# Where does the Debye–Bueche formula for a random porous film come from?

**Question**

I want to describe the small-angle X-ray scattering of a porous titania film by treating it as a random mixture of solid and pores with the correlation function $e^{-r/a}$, where $a$ = 8 nm. What does this function assume about the pores? How do I get from it to the scattered intensity, including the prefactor, and why should the same length $a$ fix the internal surface area?

**Answer**

The exponential follows if a straight line through the material changes phase without memory. Its Fourier transform gives the intensity, and its slope at the origin gives the surface area.

## Premises and conventions

1. **Two phases.** The material consists of a uniform solid and uniform pores, separated by a sharp, piecewise smooth interface of area $S$ in a total volume $V$. The indicator $\chi(\mathbf r)$ equals 1 in a pore and 0 in the solid.
2. **Statistics.** The structure is statistically homogeneous and isotropic. Angle brackets denote the ensemble average, and $\phi=\langle\chi\rangle$ is the porosity, with $0<\phi<1$.
3. **No memory.** Along any straight line, the probability of leaving a pore in the next step $dr$ is $dr/\ell_p$, and that of leaving the solid is $dr/\ell_s$, whatever the path has met before. The chords in the two phases are then exponentially distributed, with means $\ell_p$ and $\ell_s$.
4. **Single elastic scattering.** We use the first Born approximation, without absorption or refraction, and set the polarization factor to 1. Each electron scatters as a free one, with scattering length $r_e=e^2/(4\pi\varepsilon_0m_ec^2)$. An electron density $n_e$ thus gives the scattering length density $\rho=r_en_e$. For wavelength $\lambda$ and scattering angle $2\theta$, the scattering vector has magnitude $q=(4\pi/\lambda)\sin\theta$.
5. **Geometry.** The film is a laterally unbounded slab of thickness $t$, cut from this medium and surrounded by vacuum. The Debye–Bueche formula is the limit $t/a\to\infty$.

With the contrast $\Delta\rho=\rho_s-\rho_p$ between solid and pore, the local density and its deviation from the mean are

$$\rho(\mathbf r)=\rho_s-\Delta\rho\,\chi(\mathbf r),\qquad \delta\rho(\mathbf r)=-\Delta\rho\,[\chi(\mathbf r)-\phi].$$

## Step 1: The correlation function

Since $\chi$ is 0 or 1, we have $\chi^2=\chi$, and its variance is $\phi-\phi^2=\phi(1-\phi)$. Let $\chi_1$ and $\chi_2$ be its values at the points $\mathbf r_1$ and $\mathbf r_2$. By premise 2, $\langle\chi_1\chi_2\rangle$ is a function of the distance $r=|\mathbf r_1-\mathbf r_2|$. We define

$$\gamma(r)=\frac{\langle\chi_1\chi_2\rangle-\phi^2}{\phi(1-\phi)},\tag{1}$$

so that $\gamma(0)=1$. The density fluctuations then obey

$$\langle\delta\rho(\mathbf r_1)\,\delta\rho(\mathbf r_2)\rangle=(\Delta\rho)^2\phi(1-\phi)\,\gamma(r).\tag{2}$$

## Step 2: Why it is exponential

Start in a pore, and let $p(r)$ be the probability of being in a pore after a distance $r$ along a line. By premise 3, $p$ decreases through exits from pores and increases through exits from the solid:

$$\frac{dp}{dr}=-\frac{p}{\ell_p}+\frac{1-p}{\ell_s},\qquad p(0)=1.$$

The unconditional probability of being in a pore obeys the same differential equation, and by homogeneity it is the constant $\phi$. Hence $\phi/\ell_p=(1-\phi)/\ell_s$. Defining $a$ by $1/a=1/\ell_p+1/\ell_s$, we obtain

$$\ell_p=\frac{a}{1-\phi},\qquad \ell_s=\frac{a}{\phi}.\tag{3}$$

The differential equation becomes $dp/dr=-(p-\phi)/a$, with the solution $p=\phi+(1-\phi)e^{-r/a}$. Both points lie in pores with probability $\langle\chi_1\chi_2\rangle=\phi\,p(r)$, so (1) gives

$$\gamma(r)=e^{-r/a}.\tag{4}$$

By (3), the correlation length $a$ is shorter than both the mean pore chord and the mean solid chord.

Premises 1 to 3 can be met together in three dimensions. Divide space by an isotropic Poisson process of planes that cuts any line at the rate $1/a$, and make each cell a pore with probability $\phi$, independently of the others. The cells are convex, so a line never re-enters one, and its phase is drawn afresh at each cut. It leaves pores at the rate $(1-\phi)/a$ and solid at the rate $\phi/a$, as (3) requires.

## Step 3: From correlations to intensity

In the Born approximation the amplitude and the mean cross section are

$$A(\mathbf q)=\int_V\rho(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}\,d^3r,\qquad \frac{d\sigma}{d\Omega}=\langle|A|^2\rangle=|\langle A\rangle|^2+\langle|A-\langle A\rangle|^2\rangle.$$

The term $|\langle A\rangle|^2$ is the scattering of a uniform slab of the mean density. It vanishes when $\mathbf q$ has a component in the film plane, because the mean density is constant in that plane. The other term is the diffuse scattering by the pores. Divided by $V$, it defines the intensity $I_t$ of the film, a cross section per unit volume and solid angle with the dimension of inverse length:

$$I_t(\mathbf q)=\frac1V\int_V\!\int_V\langle\delta\rho(\mathbf r_1)\,\delta\rho(\mathbf r_2)\rangle\,e^{i\mathbf q\cdot(\mathbf r_1-\mathbf r_2)}\,d^3r_1\,d^3r_2.$$

Insert (2) and change variables to $\mathbf r=\mathbf r_1-\mathbf r_2$ and $\mathbf r_2$. At fixed $\mathbf r$, the integral over $\mathbf r_2$ gives the volume for which both points lie inside the film. If $z$ is the component of $\mathbf r$ along the film normal, this volume is the fraction $w=\max(0,\,1-|z|/t)$ of $V$. Therefore

$$I_t(\mathbf q)=(\Delta\rho)^2\phi(1-\phi)\int w\,\gamma(r)\,e^{i\mathbf q\cdot\mathbf r}\,d^3r.\tag{5}$$

For $t/a\to\infty$ we set $w=1$ and call the result $I(q)$. Step 4 bounds the difference between $I_t$ and $I$.

## Step 4: The Fourier transform

Take the polar axis along $\mathbf q$, and let $\mu$ be the cosine of the polar angle. The angular integral is

$$2\pi\int_{-1}^{1}e^{iqr\mu}\,d\mu=4\pi\,\frac{\sin qr}{qr}.$$

With (4), this leaves

$$I(q)=(\Delta\rho)^2\phi(1-\phi)\,\frac{4\pi}{q}\int_0^\infty r\,e^{-r/a}\sin qr\;dr.$$

Write $\sin qr=\operatorname{Im}e^{iqr}$ and use $\int_0^\infty re^{-sr}dr=1/s^2$, which holds for $\operatorname{Re}s>0$. Here $s=1/a-iq$, so

$$\int_0^\infty r\,e^{-r/a}\sin qr\;dr=\operatorname{Im}\frac{a^2(1+iqa)^2}{(1+q^2a^2)^2}=\frac{2qa^3}{(1+q^2a^2)^2}.$$

Multiplying by $4\pi/q$ gives the Debye–Bueche formula:

$$\boxed{I(q)=\frac{8\pi a^3\,\phi(1-\phi)\,(\Delta\rho)^2}{(1+q^2a^2)^2}}\tag{6}$$

The numerator is $I(0)$, the limit of the diffuse intensity as $q\to0$. The intensity falls to half of it where $(1+q^2a^2)^2=2$, that is, at $q_{1/2}=\sqrt{\sqrt2-1}\,/a$.

To bound the effect of finite thickness in (5), use $0\le1-w\le|z|/t$ and $|e^{i\mathbf q\cdot\mathbf r}|=1$. With the polar axis now along the film normal,

$$\int|z|\,e^{-r/a}\,d^3r=2\pi\int_0^\infty r^3e^{-r/a}\,dr\int_{-1}^1|\mu|\,d\mu=12\pi a^4.$$

Dividing by $t$ and comparing with the factor $8\pi a^3$ in $I(0)$ gives, for every $\mathbf q$,

$$|I_t(\mathbf q)-I(q)|\le\frac{3a}{2t}\,I(0).\tag{7}$$

## Step 5: The internal surface

We calculate in two ways the probability $P(r)$ that the ends of a segment of length $r$ lie in different phases.

First, $(\chi_1-\chi_2)^2$ is 1 if the phases differ and 0 otherwise. Expanding the square and using (1),

$$P(r)=2\phi-2\langle\chi_1\chi_2\rangle=2\phi(1-\phi)\,[1-\gamma(r)].$$

Second, consider an interface element $dS$ whose normal makes an angle with cosine $\mu$ with the segment. The segment crosses this element if its starting point lies in an oblique cylinder of volume $r|\mu|\,dS$. By isotropy the mean of $|\mu|$ is $\tfrac12\int_{-1}^1|\mu|\,d\mu=\tfrac12$. Summing over the interface and dividing by $V$ gives $(r/2)(S/V)$ as the mean number of crossings.

The ends lie in different phases when the number of crossings is odd. By premise 3, segments with two or more crossings contribute at order $r^2$ as $r\to0$, so

$$P(r)=\frac{r}{2}\,\frac{S}{V}+O(r^2).$$

Equating the terms linear in $r$ gives $S/V=-4\phi(1-\phi)\,\gamma'(0)$. For the exponential, $\gamma'(0)=-1/a$, and

$$\boxed{\frac SV=\frac{4\phi(1-\phi)}{a}}\tag{8}$$

Here $V$ includes both the solid and the pores.

## Step 6: Reading the parameters from the curve

Equation (6) can be rearranged to

$$I^{-1/2}=I(0)^{-1/2}\,(1+a^2q^2).$$

A plot of $I^{-1/2}$ against $q^2$ is therefore a straight line whose slope divided by its intercept is $a^2$, independently of the intensity scale.

At large $q$, equations (6) and (8) give Porod's law $I\to K/q^4$, with

$$K=\lim_{q\to\infty}q^4I=\frac{8\pi\phi(1-\phi)(\Delta\rho)^2}{a}=2\pi(\Delta\rho)^2\,\frac SV.\tag{9}$$

The curve approaches this asymptote from below, since $q^4I/K=[q^2a^2/(1+q^2a^2)]^2$.

For the integrated intensity, substitute $qa=\tan u$:

$$Q=\int_0^\infty q^2I\,dq=\frac{I(0)}{a^3}\int_0^{\pi/2}\sin^2u\,du=2\pi^2\phi(1-\phi)(\Delta\rho)^2.\tag{10}$$

If the contrast and the absolute intensity scale are known, $Q$ fixes $\phi(1-\phi)$. The porosities $\phi$ and $1-\phi$ give the same curve and the same $S/V$, so the diffuse intensity cannot distinguish them. If the porosity is known instead, the ratio of (9) and (10) gives $S/V=\pi\phi(1-\phi)K/Q$, in which the contrast and the intensity scale cancel.

## Numerical illustration

Take a model titania film with $a$ = 8 nm and empty pores, an assumed porosity $\phi$ = 0.30, an assumed skeleton mass density $d_s$ = 4.0 g/cm³ and an assumed thickness $t$ = 500 nm. The results below belong to this model.

With atomic numbers 22 and 8 and atomic masses 47.867 amu and 15.999 amu, a TiO₂ unit has $Z$ = 38 electrons and a mass $M$ = 79.86 amu. The electron density of the skeleton is $n_e=Zd_s/M$ = 1.15 × 10²⁴ cm⁻³. Since $\rho_p=0$, the contrast is $\Delta\rho=r_en_e$ = 3.23 × 10¹¹ cm⁻².

Equation (6) gives $I(0)$ = 2.82 × 10⁵ cm⁻¹. The intensity is halved at $q_{1/2}$ = 0.0804 nm⁻¹, which for $\lambda$ = 0.154 nm is a scattering angle $2\theta$ of 0.113 degrees. The curve continues as follows.

| $qa$ | $q$ (nm⁻¹) | $I(q)$ (cm⁻¹) | $q^4I/K$ |
|---|---|---|---|
| 1 | 0.125 | 7.05 × 10⁴ | 0.250 |
| 2 | 0.250 | 1.13 × 10⁴ | 0.640 |
| 5 | 0.625 | 417 | 0.925 |
| 10 | 1.25 | 27.6 | 0.980 |

These are the values for $t/a\to\infty$. By (7), the finite thickness changes each of them by at most 2.4 % of $I(0)$.

The Debye–Bueche intensity (6) is compared with its Porod asymptote $K/q^4$ on logarithmic axes, for $a$ = 8 nm, $\phi$ = 0.30 and $\Delta\rho$ = 3.23 × 10¹¹ cm⁻² in the limit $t/a\to\infty$. Below $q_{1/2}$ = 0.0804 nm⁻¹ the curve levels off toward $I(0)$. At larger $q$ it bends over and approaches the asymptote from below, reaching 92.5 % of it at $qa$ = 5.

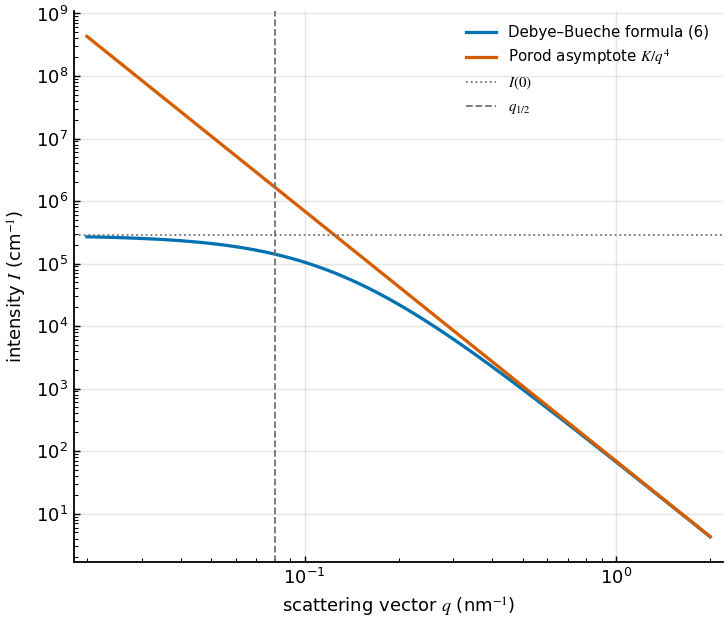

From (3), the mean pore chord is 11.4 nm and the mean solid chord is 26.7 nm. From (8), the internal surface is $S/V$ = 105 m² per cm³ of film. Dividing by the film's mass density $(1-\phi)d_s$ gives a specific surface area of 37.5 m²/g.